\section*{Ground state and free spinons of the Haldane--Shastry ring}

\subsection*{Premises and conventions}

A ring carries $N\ge3$ spins $\frac12$, written $\mathbf S_\alpha$ with $\alpha=1,\dots,N$. We set $\hbar$ and the lattice spacing equal to 1, so that spins and momenta are pure numbers and a velocity has the unit of energy. With $J>0$ the Hamiltonian is
\begin{equation}\label{eq:H}
H=J\Big(\frac{\pi}{N}\Big)^2\sum_{\alpha<\beta}\frac{\mathbf S_\alpha\cdot\mathbf S_\beta}{\sin^2[\pi(\alpha-\beta)/N]} .
\end{equation}
Place site $\alpha$ at $\eta_\alpha=e^{2\pi i\alpha/N}$. For distinct points of the unit circle define
\begin{equation}
w(x,y)=\frac1{|x-y|^2}=-\frac{xy}{(x-y)^2},\qquad c(x,y)=\frac{x+y}{x-y}.
\end{equation}
Greek subscripts on $w$ and $c$ refer to the sites $\eta_\alpha$, Latin ones to the positions $z_j$ introduced below. The quantity $c_{\alpha\beta}=-i\cot[\pi(\alpha-\beta)/N]$ is imaginary and antisymmetric. Bringing the terms to a common denominator shows that, for any three distinct points,
\begin{equation}\label{eq:c}
c_{12}^2=1-4w_{12},\qquad c_{12}c_{13}+c_{21}c_{23}+c_{31}c_{32}=1 .
\end{equation}
The operator $X_{\alpha\beta}=2(\mathbf S_\alpha\cdot\mathbf S_\beta)+\frac12$ exchanges two spins, so
\begin{equation}\label{eq:HK}
H=K\sum_{\alpha\ne\beta}w_{\alpha\beta}\,\mathbf S_\alpha\cdot\mathbf S_\beta
=K\sum_{\alpha<\beta}w_{\alpha\beta}\big(X_{\alpha\beta}-\tfrac12\big),\qquad K=\frac{2\pi^2J}{N^2}.
\end{equation}

A state with $M\le N/2$ down spins is described by the amplitude $\psi(z_1,\dots,z_M)$ for finding them at the sites $z_1,\dots,z_M$. The basis states are obtained by applying $S^-$ at these sites to the all-up state. The amplitude is symmetric, and we set it to zero when two arguments coincide. We write $L=N-2M$, so that $S^z_{\rm tot}=L/2$.

\subsection*{One lattice sum}

Moving a down spin around the ring will require
\begin{equation}
f(k)=\sum_{r=1}^{N-1}\frac{\eta_r^k}{|1-\eta_r|^2},\qquad k=0,1,\dots,N .
\end{equation}

\begin{quote}\textbf{Predict.} Which operation on the index $k$ removes the denominator?\end{quote}

The second difference does, because $\eta_r+\eta_r^{-1}-2=-|1-\eta_r|^2$. For $1\le k\le N-1$ the $k$th powers of all $N$ roots of unity add to zero, and therefore
\begin{equation}
f(k+1)-2f(k)+f(k-1)=-\sum_{r=1}^{N-1}\eta_r^k=1 .
\end{equation}
With $f(N)=f(0)$ the solution is $f(k)=f(0)-k(N-k)/2$. The sum of $f(k)$ over $k=0,\dots,N-1$ vanishes, since each $\eta_r$ contributes a complete geometric series. Using $\sum_k k(N-k)=N(N^2-1)/6$ to fix $f(0)$, we obtain
\begin{equation}\label{eq:f}
f(k)=\frac{N^2-1}{12}-\frac{k(N-k)}2 .
\end{equation}
In the all-up state every $X_{\alpha\beta}$ equals 1, so its energy is
\begin{equation}
E_\uparrow=\frac{K}{2}\cdot\frac{N}{2}f(0)=\frac{KN(N^2-1)}{48}.
\end{equation}

\subsection*{From spin exchange to a differential operator}

In $H-E_\uparrow=K\sum_{\alpha<\beta}w_{\alpha\beta}(X_{\alpha\beta}-1)$ a parallel pair contributes nothing, and an antiparallel pair moves a down spin to an up site $y$:
\begin{equation}\label{eq:hop}
(H-E_\uparrow)\psi=K\sum_j\sum_{y\ {\rm up}}w(z_j,y)\big[\psi|_{z_j\to y}-\psi\big].
\end{equation}

\begin{quote}\textbf{Predict.} To use \eqref{eq:f}, the sum over $y$ must cover all sites other than $z_j$. What has to be added to compensate for the extra terms?\end{quote}

At $y=z_l$ the moved amplitude vanishes, and the extra term is $-w_{jl}\psi$. Each pair occurs twice, so we must add $2W\psi$, where $W=\sum_{j<l}w_{jl}$.

Now let $\psi$ be a polynomial of degree at most $N$ in each variable. Putting $y=z\eta_r$ shows that the extended sum multiplies $z^k$ by $f(k)-f(0)=k(k-N)/2$. The operator $D_j=z_j\,\partial/\partial z_j$ multiplies $z_j^k$ by $k$. Hence, for such polynomials and at distinct lattice points,
\begin{equation}\label{eq:diff}
(H-E_\uparrow)\psi=K\Big[\frac12\sum_jD_j(D_j-N)+2W\Big]\psi .
\end{equation}

\subsection*{Cancelling the poles}

\begin{quote}\textbf{Predict.} The term $2W$ has a double pole at $z_1=z_2$. If $\psi$ vanishes there as $(z_1-z_2)^\nu$, for which $\nu$ do the derivatives cancel that pole?\end{quote}

Near $z_1=z_2=z$ the derivatives give $\nu(\nu-1)z^2\psi/(z_1-z_2)^2$, while $2W\psi$ gives $-2z^2\psi/(z_1-z_2)^2$. The positive solution of $\nu(\nu-1)=2$ is $\nu=2$. We therefore write
\begin{equation}\label{eq:ansatz}
\psi=G\phi,\qquad G=\Delta(z)^2\prod_jz_j,\qquad \Delta(z)=\prod_{j<l}(z_j-z_l),
\end{equation}
where $\phi$ is a symmetric polynomial of degree at most $L$ in each variable.

In each variable $G$ contains powers from 1 to $2M-1$, so $\psi$ contains powers from 1 to $N-1$. This has three consequences. First, \eqref{eq:diff} applies. Second, a polynomial of such degree is fixed by its values at the $N$ roots of unity, so independent $\phi$ give independent spin states. Third, $S^+_{\rm tot}\psi$ has the amplitude $\sum_\beta\psi(z_1,\dots,z_{M-1},\eta_\beta)$, which vanishes power by power. A state annihilated by $S^+_{\rm tot}$ has total spin equal to its $S^z_{\rm tot}$, so $S=L/2$.

To carry the derivatives through $G$, write $D_jG=g_jG$, where
\begin{equation}
g_j=1+\sum_{l\ne j}\frac{2z_j}{z_j-z_l}=M+\sum_{l\ne j}c_{jl}.
\end{equation}
Antisymmetry gives $\sum_jg_j=M^2$, and $D_jc_{jl}=2w_{jl}$ gives $\sum_jD_jg_j=4W$. In $\sum_jg_j^2$ the terms linear in $c$ cancel. By \eqref{eq:c}, each pair of particles contributes $2(1-4w_{jl})$ and each triple contributes two:
\begin{equation}
\sum_jg_j^2=M^3+2\binom M2+2\binom M3-8W=\frac{M(4M^2-1)}3-8W .
\end{equation}
Insert these sums in $D_j^2(G\phi)=G\,(D_j^2+2g_jD_j+g_j^2+D_jg_j)\phi$. The terms in $W$ add up to $\frac12(-8+4)W+2W=0$. What remains is $(H-E_\uparrow)G\phi=KG\,\mathcal L\phi$, with
\begin{equation}\label{eq:L}
\mathcal L=\frac12\sum_jD_j(D_j-L)+\sum_{j<l}c_{jl}(D_j-D_l)+C,
\end{equation}
\begin{equation}
C=\frac{M(4M^2-1)}6-\frac{NM^2}2 .
\end{equation}

\subsection*{The eigenvalues}

A basis for $\phi$ is labelled by integers $L\ge\lambda_1\ge\dots\ge\lambda_M\ge0$. Let $\phi_\lambda$ be the sum of the distinct monomials obtained from $z_1^{\lambda_1}\cdots z_M^{\lambda_M}$ by permuting the variables.

\begin{quote}\textbf{Predict.} Does the pair term of $\mathcal L$ push two exponents apart or draw them together? What does that imply for the matrix of $\mathcal L$?\end{quote}

It annihilates a monomial with equal exponents. For exponents $u>v$, division by $z_1-z_2$ gives
\begin{equation}
\begin{split}
&c_{12}(D_1-D_2)\big(z_1^uz_2^v+z_1^vz_2^u\big)\\
&\quad=(u-v)\Big[z_1^uz_2^v+z_1^vz_2^u+2\sum_{s=1}^{u-v-1}z_1^{u-s}z_2^{v+s}\Big].
\end{split}
\end{equation}
The new terms have their exponents drawn together. They stay in the allowed range, keep the total degree, and belong to labels earlier than $\lambda$ in dictionary order. Thus $\mathcal L$ maps the space of $\phi$ into itself by a triangular matrix, whose eigenvalues are its diagonal entries. Since $H$ is Hermitian, each entry supplies an independent eigenstate.

The pair term contributes $\sum_{j<l}(\lambda_j-\lambda_l)=\sum_j(M+1-2j)\lambda_j$ to the diagonal. Put $n_j=2(M-j)+1$. These are the first $M$ odd numbers, so $C=\frac12\sum_jn_j(n_j-N)$, and the diagonal entry is
\begin{equation}
\sum_j\Big[\frac{\lambda_j^2}2+\Big(n_j-\frac N2\Big)\lambda_j+\frac{n_j(n_j-N)}2\Big].
\end{equation}
Collecting terms in $\lambda_j+n_j$ gives the energies
\begin{equation}\label{eq:E}
E=E_\uparrow-\frac K2\sum_{j=1}^Mk_j(N-k_j),\qquad k_j=\lambda_j+2(M-j)+1 .
\end{equation}
The integers $k_j$ lie between 1 and $N-1$, and successive ones differ by at least two.

\subsection*{The singlet and the projected Fermi sea}

For even $N$ and $M=N/2$ we have $L=0$, so $\phi$ is a constant and the eigenstate is the singlet
\begin{equation}\label{eq:psi0}
\psi_0=\prod_jz_j\prod_{j<l}(z_j-z_l)^2 .
\end{equation}
Its $k_j$ are $1,3,\dots,N-1$, for which $\sum_jk_j(N-k_j)=N(N^2+2)/12$. Its energy is
\begin{equation}\label{eq:E0}
E_0=-\frac{KN(N^2+5)}{48}=-\frac{\pi^2J}{24}\Big(N+\frac5N\Big).
\end{equation}
For odd $N$ we use the same formula to define a reference energy $E_0$.

\begin{quote}\textbf{Predict.} Fill $N/2$ consecutive plane waves with electrons of each spin, and apply the Gutzwiller projection, which deletes every configuration with a doubly occupied site. How can the two Slater determinants reduce to a function of the down positions alone?\end{quote}

After projection the up positions $y_l$ are the sites left empty by the $z_j$. The determinants are of Vandermonde type, $\Delta(z)$ and $\Delta(y)$, times a common power of $\prod_jz_j\prod_ly_l$, which is constant. Putting the electron operators in site order produces the sign $\sigma$ of the permutation from $(z,y)$ to $(\eta_1,\dots,\eta_N)$. The same sign occurs in
\begin{equation}
\Delta(z)\Delta(y)\prod_{j,l}(z_j-y_l)=\sigma\,\Delta(\eta).
\end{equation}
The amplitude $\sigma\Delta(z)\Delta(y)$ is therefore proportional to $1/\prod_{j,l}(z_j-y_l)$. Differentiating $x^N-1=\prod_\alpha(x-\eta_\alpha)$ at $x=z_j$ gives
\begin{equation}
\prod_l(z_j-y_l)\prod_{l\ne j}(z_j-z_l)=\frac N{z_j}.
\end{equation}
Multiplying over $j$ shows that the amplitude is proportional to $\Delta(z)^2\prod_jz_j$. The projected Fermi sea is $\psi_0$.

\subsection*{No state lies lower}

The states \eqref{eq:ansatz} form a subspace, so a lower bound on all of $H$ needs a separate argument. Define
\begin{equation}
A_\alpha=\sum_{\beta\ne\alpha}c_{\alpha\beta}S_\alpha^+S_\beta^+ .
\end{equation}

\begin{quote}\textbf{Predict.} The coefficient has a simple pole and $\psi_0$ has a double zero. What is $A_\alpha\psi_0$?\end{quote}

Its amplitude is the sum of $c(\eta_\alpha,y)\,\psi_0(\eta_\alpha,y,z_3,\dots,z_M)$ over the sites $y\ne\eta_\alpha$. The summand is a polynomial in $y$ with powers from 1 to $N-1$, and it still vanishes at $y=\eta_\alpha$. The sum may thus be extended to all roots of unity, where it gives zero. Hence $\psi_0$ is annihilated by the positive semidefinite operator
\begin{equation}
Q=\sum_\alpha A_\alpha^\dagger A_\alpha=-\sum_\alpha\sum_{\beta,\gamma\ne\alpha}c_{\alpha\beta}c_{\alpha\gamma}\big(\tfrac12-S_\alpha^z\big)S_\beta^-S_\gamma^+ .
\end{equation}
Let $\bar Q$ be the average of $Q$ over six spin rotations that carry the $z$ axis into $\pm x$, $\pm y$ and $\pm z$. It is positive semidefinite too, and it annihilates $\psi_0$ because a singlet is invariant under rotations.

In the average, terms odd in the spin component along the axis cancel. For $\beta=\gamma$ the spin operator is $(\frac12-S_\alpha^z)(\frac12-S_\beta^z)$, with average $\frac14+\frac13\mathbf S_\alpha\cdot\mathbf S_\beta$, and its coefficient is $4w_{\alpha\beta}-1$. For $\beta\ne\gamma$ the coefficient is symmetric in the two indices, so $S_\beta^-S_\gamma^+$ may be replaced by $S_\beta^xS_\gamma^x+S_\beta^yS_\gamma^y$. The average of the spin operator is then $\frac13\mathbf S_\beta\cdot\mathbf S_\gamma$. The remaining sum over $\alpha$ follows from \eqref{eq:c} and $\sum_{\alpha\ne\beta}c_{\beta\alpha}=0$:
\begin{equation}
\sum_{\alpha\ne\beta,\gamma}c_{\alpha\beta}c_{\alpha\gamma}=N-2+2c_{\beta\gamma}^2=N-8w_{\beta\gamma}.
\end{equation}
Adding both kinds of term gives
\begin{equation}
\bar Q=\sum_{\alpha\ne\beta}\Big[w_{\alpha\beta}-\frac14+\Big(4w_{\alpha\beta}-\frac{N+1}3\Big)\mathbf S_\alpha\cdot\mathbf S_\beta\Big].
\end{equation}
Now use \eqref{eq:HK}, $\sum_{\alpha\ne\beta}w_{\alpha\beta}=Nf(0)$ and $\sum_{\alpha\ne\beta}\mathbf S_\alpha\cdot\mathbf S_\beta=\mathbf S_{\rm tot}^2-3N/4$. The constants add up to $N(N^2+5)/12=-4E_0/K$, so
\begin{equation}\label{eq:bound}
H=E_0+\frac K4\,\bar Q+\frac{K(N+1)}{12}\,\mathbf S_{\rm tot}^2 .
\end{equation}
For $J>0$ both operators on the right are positive semidefinite. No state lies below $E_0$, and for even $N$ the state $\psi_0$ is a ground state.

\subsection*{Spinons}

\begin{quote}\textbf{Predict.} The states with $L>0$ have spin $L/2$ but are labelled by $M$ numbers. Can you relabel them by $L$ numbers, one for each spin $\frac12$?\end{quote}

For $a=1,\dots,L$ let $m_a$ be the number of $j$ with $\lambda_j\ge a$. Then
\begin{equation}\label{eq:m}
M\ge m_1\ge\dots\ge m_L\ge0 ,
\end{equation}
and $\lambda_j$ is recovered as the number of $a$ with $m_a\ge j$. We call the $L$ objects so labelled spinons. Their spins are fully aligned in these states, and their number has the parity of $N$.

Build $\lambda$ from zero in $L$ passes, of which pass $a$ raises $\lambda_j$ from $a-1$ to $a$ for $j=1,\dots,m_a$. By \eqref{eq:E}, raising $k$ by one changes $E/K$ by $k+(1-N)/2$. Here $k=a+2(M-j)$, so the change is $M-2j+a-(L-1)/2$. Summing over $j$ and $a$ gives
\begin{equation}
E=E_\uparrow+KC+K\sum_{a=1}^Lm_a\Big(\frac N2-2s_a-m_a\Big),\qquad s_a=\frac{L-a}2+\frac14 .
\end{equation}

\begin{quote}\textbf{Predict.} Each summand still depends explicitly on $a$ and $L$. Which shift of $m_a$ turns all of them into the same function?\end{quote}

The shift is $s_a$, since the summand equals $(m_a+s_a)(N/2-m_a-s_a)-s_a(N/2-s_a)$. Define
\begin{equation}\label{eq:p}
p_a=\frac{2\pi}N\Big(m_a+\frac{L-a}2+\frac14\Big).
\end{equation}
Then $K(m_a+s_a)(N/2-m_a-s_a)=\frac J2p_a(\pi-p_a)$. The constants follow from $M=(N-L)/2$ and from the fact that the $4s_a$ are the first $L$ odd numbers:
\begin{equation}
\frac{E_\uparrow+KC-E_0}K=\frac{NL^2}8-\frac{L^3}{12}+\frac L{12},
\end{equation}
\begin{equation}
\sum_as_a\Big(\frac N2-s_a\Big)=\frac{NL^2}8-\frac{L^3}{12}+\frac L{48}.
\end{equation}
Their difference is $L/16$, which is an energy $K/16=\pi^2J/(8N^2)$ per spinon. Therefore
\begin{equation}\label{eq:spinon}
E=E_0+\sum_{a=1}^L\varepsilon(p_a),\qquad \varepsilon(p)=\frac{J}{2}p(\pi-p)+\frac{\pi^2J}{8N^2}.
\end{equation}
The spinons are free in the sense that the energy is a sum of one-particle terms.

To identify the $p_a$ as momenta, define the total momentum $P$ by the factor $e^{iP}$ that $\psi$ acquires when every $z_j$ is multiplied by $e^{2\pi i/N}$. Since $\mathcal L$ preserves degree, the eigenstates can be chosen homogeneous, of degree $\sum_jk_j=M^2+\sum_am_a$. With $\sum_as_a=L^2/4$ this gives
\begin{equation}
P=\frac{\pi N}2+\sum_{a=1}^L(p_a-\pi)\pmod{2\pi}.
\end{equation}
At fixed $N$ and $L$, a change of $p_a$ is thus an equal change of $P$, and the group velocity is
\begin{equation}
v(p)=\frac{d\varepsilon}{dp}=J\Big(\frac\pi2-p\Big).
\end{equation}
By \eqref{eq:m} and \eqref{eq:p}, the momenta lie between $\pi/(2N)$ and $\pi-\pi/(2N)$. As $N\to\infty$ they fill half a Brillouin zone, and $\varepsilon$ vanishes linearly at both ends with speed $\pi J/2$. On an even ring, two spinons at opposite ends cost
\begin{equation}\label{eq:gap}
\varepsilon\Big(\frac\pi{2N}\Big)+\varepsilon\Big(\pi-\frac\pi{2N}\Big)=\frac{\pi^2J}{2N},
\end{equation}
so the excitation gap closes as $N\to\infty$.

\subsection*{Exclusion statistics}

Write the number of states of $L$ identical particles as $\binom{d+L-1}{L}$, where $d$ counts the one-particle states available to one particle when the others are present. Haldane's exclusion parameter $g$ is defined by $\delta d=-g\,\delta L$ at fixed system size. Bosons have constant $d$ and $g=0$. Each added fermion removes one state, so fermions have $g=1$.

\begin{quote}\textbf{Predict.} How many one-particle states disappear when two spinons are added at fixed $N$?\end{quote}

The sequences \eqref{eq:m} number $\binom{M+L}{L}$, so
\begin{equation}
d=M+1=\frac{N-L}2+1,\qquad g=\frac12 .
\end{equation}
Two added spinons remove one state, half as many as two fermions would. The same half appears in the momentum spacing,
\begin{equation}
p_a-p_{a+1}=\frac{2\pi}N\Big(m_a-m_{a+1}+\frac12\Big),
\end{equation}
whose smallest value is half the step $2\pi/N$ that separates neighbouring free fermions.

The bound \eqref{eq:bound} holds for every state of the ring \eqref{eq:H} with $J>0$. The dispersion and the counting have been derived, for every $N\ge3$, for the spinon states of total spin $L/2$ built from \eqref{eq:ansatz} and for their partners under spin rotation.

\subsection*{Numerical illustration: rings of four and six sites}

\begin{quote}\textbf{Predict.} For $N=4$, which energies does \eqref{eq:E} give, in units of $K$?\end{quote}

The all-up state has $\frac{5}{4}$. One down spin gives $-\frac{1}{4}$ for $k=1$ or $3$, and $-\frac{3}{4}$ for $k=2$. The singlet with $k=3,1$ has $-\frac{7}{4}$.

For an independent check, let $S_A$ and $S_B$ be the spin quantum numbers of $\mathbf S_1+\mathbf S_3$ and $\mathbf S_2+\mathbf S_4$. Neighbours have $w=\frac12$ and opposite sites have $w=\frac14$, so \eqref{eq:HK} becomes
\begin{equation}
H=\frac K2\Big[S(S+1)-\frac{S_A(S_A+1)+S_B(S_B+1)}2-\frac32\Big].
\end{equation}
For $S_A=S_B=1$ and $S=0,1,2$ this gives $H/K=-\frac{7}{4},-\frac{3}{4},\frac{5}{4}$. The two triplets with $S_A\ne S_B$ have $-\frac14$. The remaining singlet, $S_A=S_B=0$, lies outside the family \eqref{eq:ansatz} and has $-\frac34$. The lowest level is $-7K/4=-2.1590\,J$, and \eqref{eq:E0} gives $-2.1590\,J$.

For $N=6$ the weights at distances one, two and three are $w_1=1$, $w_2=\frac13$ and $w_3=\frac14$. Because $(z_j-z_l)^2=-z_jz_l|z_j-z_l|^2$ and $\eta_\alpha^{N/2}=(-1)^\alpha$, the amplitude \eqref{eq:psi0} for down spins at sites $\alpha_j$ is proportional to $(-1)^{\sum_j\alpha_j}\prod_{j<l}|z_j-z_l|^2$. Up to rotations and reflections of the ring there are three configurations, $\{1,2,3\}$, $\{1,2,4\}$ and $\{1,3,5\}$, with magnitudes in the ratio $1:4:9$.

\begin{quote}\textbf{Predict.} List the nine moves of one down spin out of $\{1,3,5\}$. Which configurations do they reach, and with which sign?\end{quote}

Six moves of distance 1 reach the second type, and three of distance 3 reach the first. A move over an odd distance reverses the sign. This gives the third row of the matrix by which $(H-E_\uparrow)/K$ acts on the magnitudes in \eqref{eq:hop}, and the same enumeration gives the other rows:
\begin{equation}
\begin{pmatrix}
-2w_1-4w_2-5w_3&4w_2-2w_1&-w_3\\
2w_2-w_1&-6w_1-2w_2-2w_3&-w_1\\
-3w_3&-6w_1&-6w_1-3w_3
\end{pmatrix}
\begin{pmatrix}1\\4\\9\end{pmatrix}
=-9.5\begin{pmatrix}1\\4\\9\end{pmatrix}.
\end{equation}
The energy is $E_\uparrow-9.5\,K=-2.8101\,J$, and \eqref{eq:E0} gives $-2.8101\,J$.

The two-spinon triplets of this ring have $L=M=2$, so there are $\binom{4}{2}=6$ of them. The table compares \eqref{eq:spinon} with the matching eigenvalues from a numerical diagonalisation of \eqref{eq:H} on all spin configurations of the ring.

\begin{center}
\begin{tabular}{ccccc}
\hline
$(m_1,m_2)$ & $(k_1,k_2)$ & $12(p_1,p_2)/\pi$ & $E/J$, spinons & $E/J$, matrix\\
\hline
$(2,0)$ & $(4,2)$ & $(11,1)$ & $-1.9876$ & $-1.9876$\\
$(0,0)$ & $(3,1)$ & $(3,1)$ & $-1.4393$ & $-1.4393$\\
$(2,2)$ & $(5,3)$ & $(11,9)$ & $-1.4393$ & $-1.4393$\\
$(1,0)$ & $(4,1)$ & $(7,1)$ & $-1.1652$ & $-1.1652$\\
$(2,1)$ & $(5,2)$ & $(11,5)$ & $-1.1652$ & $-1.1652$\\
$(1,1)$ & $(5,1)$ & $(7,5)$ & $-0.34269$ & $-0.34269$\\
\hline
\end{tabular}
\end{center}

The lowest eigenvalue of the matrix is $-2.8101\,J$, equal to $E_0$. The first excited level lies $0.8225\,J$ above it, which is the energy $\pi^2J/12$ that \eqref{eq:gap} assigns to two spinons at opposite ends of their band.

The spinon energy $\varepsilon(p)$ of \eqref{eq:spinon} falls to zero at both ends of the band for $N\to\infty$, and for $N=6$ the same parabola is raised by only $0.034\,J$. The points, which lie on the raised curve, are obtained from the matrix eigenvalues in the table by writing $E-E_0=\varepsilon(p_1)+\varepsilon(p_2)$ and using $\varepsilon(p)=\varepsilon(\pi-p)$. The outermost allowed momenta stop $\pi/(2N)$ short of the ends, where each spinon costs $0.411\,J$, half the gap of this ring.

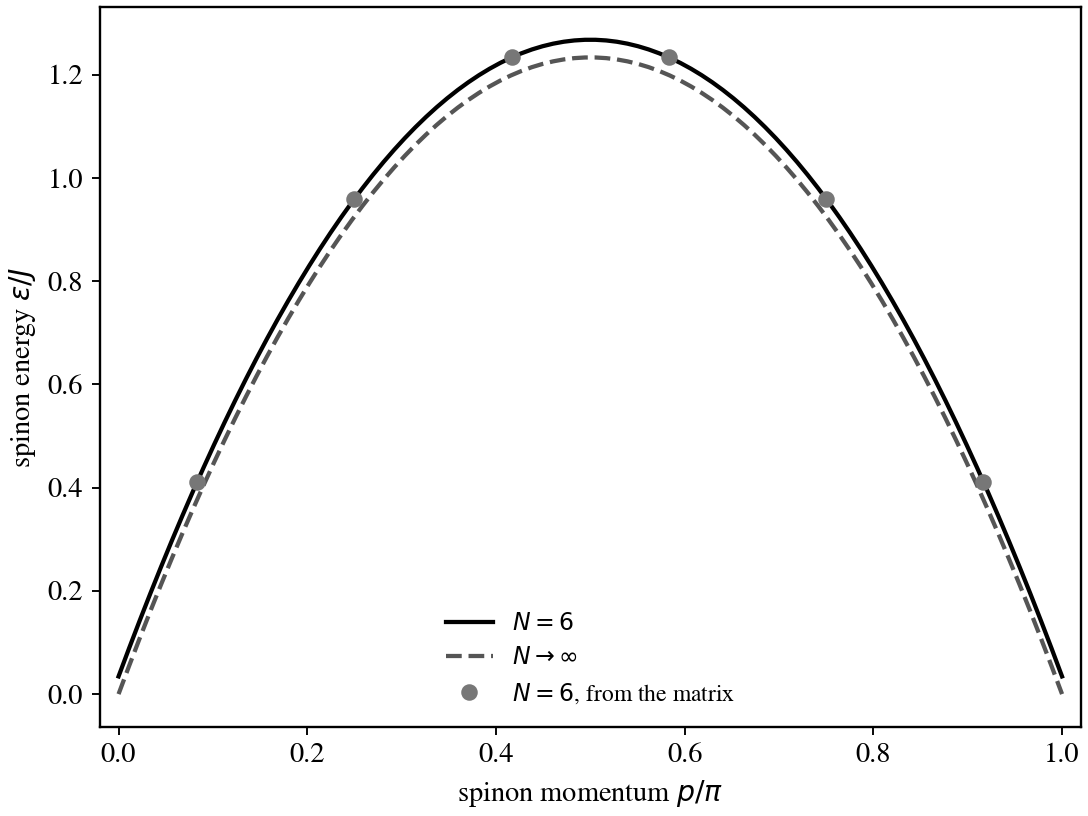

